# Electron affinity rule with an interface dipole

**Student:** Two solids touch, and I want to know how their band edges line up. Which quantities do you fix before you start?

**Lecturer:** The semiconductor (s) lies on the left, the oxide (ox) on the right, and $z$ runs from semiconductor to oxide. A transition layer fills $0<z<t$. The elementary charge is $e>0$, and I draw electron energies upward, so an electron at potential $\varphi$ has potential energy $-e\varphi$.

Each solid has an electron affinity $\chi$ and a band gap $E_g$. With $L$ for the vacuum reference level of that solid,

$$E_c=L-\chi,\qquad E_v=E_c-E_g .$$

The first premise is that contact leaves $\chi$ and $E_g$ of each solid unchanged. The quantities we want are

$$\Delta E_c=E_{c,\mathrm{ox}}-E_{c,\mathrm{s}},\qquad \Delta E_v=E_{v,\mathrm{s}}-E_{v,\mathrm{ox}} .$$

With these signs, a positive $\Delta E_c$ is a barrier for electrons entering the oxide from the semiconductor's conduction edge, and a positive $\Delta E_v$ is a barrier for holes entering from its valence edge.

## Aligned vacuum levels

**Student:** There is no vacuum inside the joined stack. What does a vacuum level mean there?

**Lecturer:** It is a reference carried over from the separated solids. Let them face each other across a vacuum gap without an electric field. The potential is then the same everywhere in the gap, so an electron at rest just outside one surface has the same energy as one just outside the other. Hence $L_\mathrm{s}=L_\mathrm{ox}$.

Now close the gap and, as a second premise, hold the charge distribution of each surface fixed. Each surface is neutral and produces no laterally averaged field outside itself. The potential step across each surface therefore does not depend on the gap width, and the two reference levels remain equal. I call this the reference configuration.

**Student:** But a surface has its own dipole. Have you dropped it?

**Lecturer:** No, it is contained in $\chi$, because $\chi$ is the energy from the conduction edge to the vacuum just outside that particular surface. The dipole we add later is the change relative to the reference configuration, so the surface dipoles are not counted twice.

**Student:** Then the first offsets should follow by subtraction.

**Lecturer:** They do. With $L_\mathrm{s}=L_\mathrm{ox}=L$,

$$\Delta E_c^{(0)}=(L-\chi_\mathrm{ox})-(L-\chi_\mathrm{s})=\chi_\mathrm{s}-\chi_\mathrm{ox}.$$

For the valence edges, insert $E_v=E_c-E_g$ on both sides:

$$\Delta E_v=(E_{c,\mathrm{s}}-E_{g,\mathrm{s}})-(E_{c,\mathrm{ox}}-E_{g,\mathrm{ox}})
=E_{g,\mathrm{ox}}-E_{g,\mathrm{s}}-\Delta E_c .$$

This second relation did not use the alignment of the vacuum levels. It therefore holds with a dipole too. In the reference configuration it gives

$$\Delta E_v^{(0)}=E_{g,\mathrm{ox}}-E_{g,\mathrm{s}}-\chi_\mathrm{s}+\chi_\mathrm{ox}.$$

## From dipoles to a potential step

**Student:** Real contact moves charge. Bonds form and ions shift. Where does that enter?

**Lecturer:** In the transition layer. Let the added charge density there be $\rho(x,y,z)$, neutral in total and periodic along the interface. It represents dipoles of areal density $N$, each with moment component $p$ along $+z$. A positive $p$ points from semiconductor to oxide.

The rest of the layer responds linearly, with a relative permittivity $\varepsilon_\mathrm{int}$ that is constant in the layer. Average over one lateral cell of area $A$:

$$\bar\rho(z)=\frac1A\int_A\rho\,dx\,dy .$$

Neutrality and the definition of the moment then read

$$\int_0^t\bar\rho\,dz=0,\qquad \int_0^t z\,\bar\rho\,dz=Np .$$

The second integral does not depend on the origin of $z$, since a shift of the origin adds a multiple of the first integral, which is zero.

**Student:** The dipoles are separate objects. Why may you smear them over the plane?

**Lecturer:** Because we ask for the laterally averaged potential $\varphi(z)$. Start from Gauss's law, $\nabla\cdot\mathbf D=\rho$, and average it over the cell. The terms $\partial D_x/\partial x$ and $\partial D_y/\partial y$ integrate to differences between opposite cell faces, and periodicity makes these differences vanish. What remains is

$$\frac{dD}{dz}=\bar\rho,\qquad D=-\varepsilon_0\varepsilon_\mathrm{int}\frac{d\varphi}{dz},$$

where $D$ is the averaged normal component. The third premise is that the band edges follow this averaged potential.

**Student:** And if there is band bending, or a voltage on the gate?

**Lecturer:** Charges outside the layer then supply a displacement $D_0$ at $z=0$. Integrating Gauss's law from there,

$$D(z)=D_0+\int_0^z\bar\rho(u)\,du,\qquad D(0)=D(t)=D_0 .$$

The second equality uses neutrality. Integrate $D$ by parts:

$$\int_0^tD\,dz=\bigl[zD\bigr]_0^t-\int_0^t z\,\frac{dD}{dz}\,dz=tD_0-Np .$$

The potential difference across the layer is therefore

$$\varphi(t)-\varphi(0)=-\frac{1}{\varepsilon_0\varepsilon_\mathrm{int}}\int_0^tD\,dz
=\frac{Np-tD_0}{\varepsilon_0\varepsilon_\mathrm{int}} .$$

The dipole term contains neither the thickness $t$ nor the shape of $\bar\rho$. The other term is the ordinary voltage drop of a layer in an applied field. It vanishes for $D_0=0$, and also for $t\to0$ at fixed $Np$, $D_0$ and $\varepsilon_\mathrm{int}$. I define the band offset at $D_0=0$.

**Student:** Show me the sign with an actual charge distribution.

**Lecturer:** Take

$$\bar\rho(z)=\frac{12Np}{t^3}\left(z-\frac t2\right),\qquad p>0 .$$

The semiconductor side of the layer is negative and the oxide side positive. The total charge is zero, and the first moment is

$$\frac{12Np}{t^3}\int_{-t/2}^{t/2}w^2\,dw=\frac{12Np}{t^3}\cdot\frac{t^3}{12}=Np .$$

With $D_0=0$, one integration gives

$$D(z)=-\frac{6Np}{t^3}\,z(t-z).$$

The field points toward the semiconductor, so the potential rises toward the oxide. Since $\int_0^tz(t-z)\,dz=t^3/6$, the rise is $Np/(\varepsilon_0\varepsilon_\mathrm{int})$, as the general formula requires.

## A check by Coulomb's law

**Student:** Your averaging still uses Gauss's law throughout. Can you get the step from individual dipoles?

**Lecturer:** Yes. Set $\varepsilon_\mathrm{int}=1$ and put point dipoles in the plane $z=0$, all with moment $p$ along $+z$. One of them produces, at height $z$ and lateral distance $r$,

$$\varphi_1=\frac{p\,z}{4\pi\varepsilon_0(r^2+z^2)^{3/2}} .$$

To average the potential of the whole sheet over one cell, sum the cell integrals over all dipoles. Seen from a single dipole, these cells tile the plane. At fixed $z$ the integrand has one sign and a finite integral, so the order of summation does not matter. The average becomes

$$N\int_0^\infty\varphi_1\,2\pi r\,dr
=\frac{Npz}{2\varepsilon_0}\int_0^\infty\frac{r\,dr}{(r^2+z^2)^{3/2}}
=\frac{Np}{2\varepsilon_0}\frac{z}{|z|} .$$

It is $+Np/(2\varepsilon_0)$ above the sheet and $-Np/(2\varepsilon_0)$ below it. The difference is $Np/\varepsilon_0$, in agreement with the step for $\varepsilon_\mathrm{int}=1$.

## What the permittivity belongs to

**Student:** Suppose someone gives me the moment of the full charge rearrangement. Do I still divide by $\varepsilon_\mathrm{int}$?

**Lecturer:** No. In our formula $p$ is the moment before the layer responds. The response is a polarisation

$$P=D-\varepsilon_0E=\left(1-\frac1{\varepsilon_\mathrm{int}}\right)D ,$$

where $E=D/(\varepsilon_0\varepsilon_\mathrm{int})$ is the field. At $D_0=0$ we have $\int_0^tD\,dz=-Np$, so the induced moment per area is

$$\int_0^tP\,dz=-\left(1-\frac1{\varepsilon_\mathrm{int}}\right)Np .$$

Add the original moment $Np$:

$$Np_\mathrm{tot}=Np-\left(1-\frac1{\varepsilon_\mathrm{int}}\right)Np=\frac{Np}{\varepsilon_\mathrm{int}} .$$

The step can thus be written in two equal ways, $Np/(\varepsilon_0\varepsilon_\mathrm{int})$ or $Np_\mathrm{tot}/\varepsilon_0$. Dividing $p_\mathrm{tot}$ by $\varepsilon_\mathrm{int}$ would count the screening twice.

## The shifted offsets

**Student:** The potential rises toward the oxide for $p>0$. Does the electron barrier rise with it?

**Lecturer:** It falls, because the electron's charge is negative. At $D_0=0$ the reference levels on the two sides now differ by

$$L_\mathrm{ox}-L_\mathrm{s}=-e\,[\varphi(t)-\varphi(0)]=-\delta,\qquad
\delta=\frac{eNp}{\varepsilon_0\varepsilon_\mathrm{int}} .$$

Subtract the affinities:

$$\Delta E_c=(L_\mathrm{ox}-\chi_\mathrm{ox})-(L_\mathrm{s}-\chi_\mathrm{s})
=\chi_\mathrm{s}-\chi_\mathrm{ox}-\delta .$$

The relation between the two offsets then gives

$$\Delta E_v=E_{g,\mathrm{ox}}-E_{g,\mathrm{s}}-\chi_\mathrm{s}+\chi_\mathrm{ox}+\delta .$$

This is the electron affinity rule with an interface dipole. For $p>0$ the electron barrier drops by $\delta$ and the hole barrier grows by $\delta$. For $p<0$ both shifts change sign.

**Student:** Could a better dipole raise both barriers at once?

**Lecturer:** Add the two results. The affinities and $\delta$ cancel:

$$\Delta E_c+\Delta E_v=E_{g,\mathrm{ox}}-E_{g,\mathrm{s}} .$$

At fixed gaps, whatever one barrier gains the other loses. Both barriers are positive when

$$-\Delta E_v^{(0)}<\delta<\Delta E_c^{(0)} ,$$

and the width of this window is again $E_{g,\mathrm{ox}}-E_{g,\mathrm{s}}$.

**Student:** Gate stacks can have an interlayer. If I put a third material (i) between the two, does its affinity spoil the rule?

**Lecturer:** Let each of its two interfaces carry a neutral dipole layer, with energy steps $\delta_1$ and $\delta_2$ defined like $\delta$, and let the interlayer itself be free of field. Apply the rule twice and add:

$$(\chi_\mathrm{s}-\chi_\mathrm{i}-\delta_1)+(\chi_\mathrm{i}-\chi_\mathrm{ox}-\delta_2)
=\chi_\mathrm{s}-\chi_\mathrm{ox}-(\delta_1+\delta_2).$$

The affinity $\chi_\mathrm{i}$ cancels from the offset between semiconductor and oxide. The two dipole steps add with their signs, so opposite steps of equal size cancel.

## Germanium with a model Al₂O₃ film

**Student:** Put numbers in. Take germanium under Al₂O₃.

**Lecturer:** For germanium at 300 K I use the band gap 0.66 eV (compiled value, Wing 2021). All other inputs are assumed parameters of a model:

| Assumed quantity | Value |
|---|---|
| Semiconductor affinity $\chi_\mathrm{s}$ | 4.0 eV |
| Oxide affinity $\chi_\mathrm{ox}$ | 1.5 eV |
| Oxide band gap $E_{g,\mathrm{ox}}$ | 7.0 eV |
| Dipole density $N$ | 3 × 10¹⁴ cm$^{-2}$ |
| Dipole length $\ell=p/e$ | 0.3 Å |
| Layer permittivity $\varepsilon_\mathrm{int}$ | 4 |

The moment $p=e\ell$ is the one before screening, and it points toward the oxide. The offsets are therefore those of the model and not measured offsets of the material pair.

**Student:** First without the dipole.

**Lecturer:** The conduction offset is $\chi_\mathrm{s}-\chi_\mathrm{ox}=$ 2.50 eV. The gap difference is 6.34 eV, which leaves 3.84 eV for the valence offset.

With $p=e\ell$, the dipole shifts the levels by

$$\delta=\frac{e^2N\ell}{\varepsilon_0\varepsilon_\mathrm{int}} ,$$

which is 0.407 eV. Subtract it from the conduction offset and add it to the valence offset. Reversing every dipole reverses both operations:

| Interface | $\Delta E_c$ (eV) | $\Delta E_v$ (eV) |
|---|---|---|
| No added dipole | 2.50 | 3.84 |
| $p$ toward the oxide | 2.09 | 4.25 |
| $p$ toward the germanium | 2.91 | 3.43 |

**Student:** So to strengthen the electron barrier in this model, I should turn the moments toward the germanium and pay with the hole barrier?

**Lecturer:** Yes. The electron barrier then gains 0.407 eV and the hole barrier loses the same amount. Both barriers remain positive in all three rows, and each row has the same sum, the gap difference of 6.34 eV.

$\ell$, the dipole length, is varied in the plot of both offsets, with negative values for moments toward the germanium; the affinities and gaps keep their values from the model, as do $N=$ 3 × 10¹⁴ cm$^{-2}$ and $\varepsilon_\mathrm{int}=$ 4. The two lines have opposite slopes, so one barrier gains what the other loses. Both barriers are positive only between $\ell=$ −2.83 Å, where the hole barrier vanishes, and $\ell=$ 1.84 Å, where the electron barrier does.

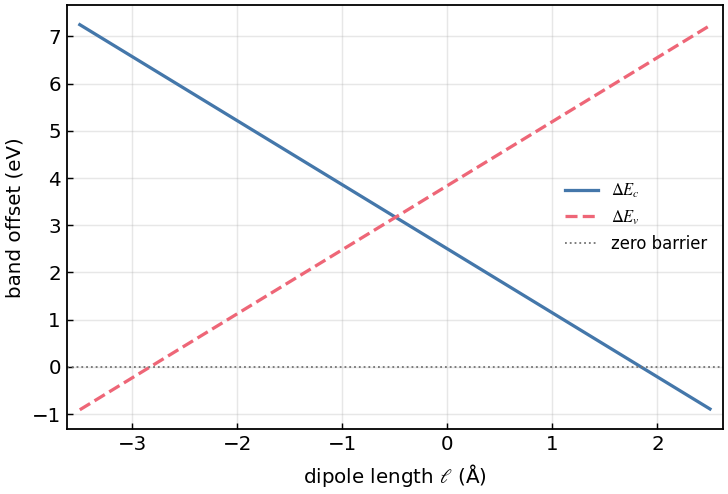

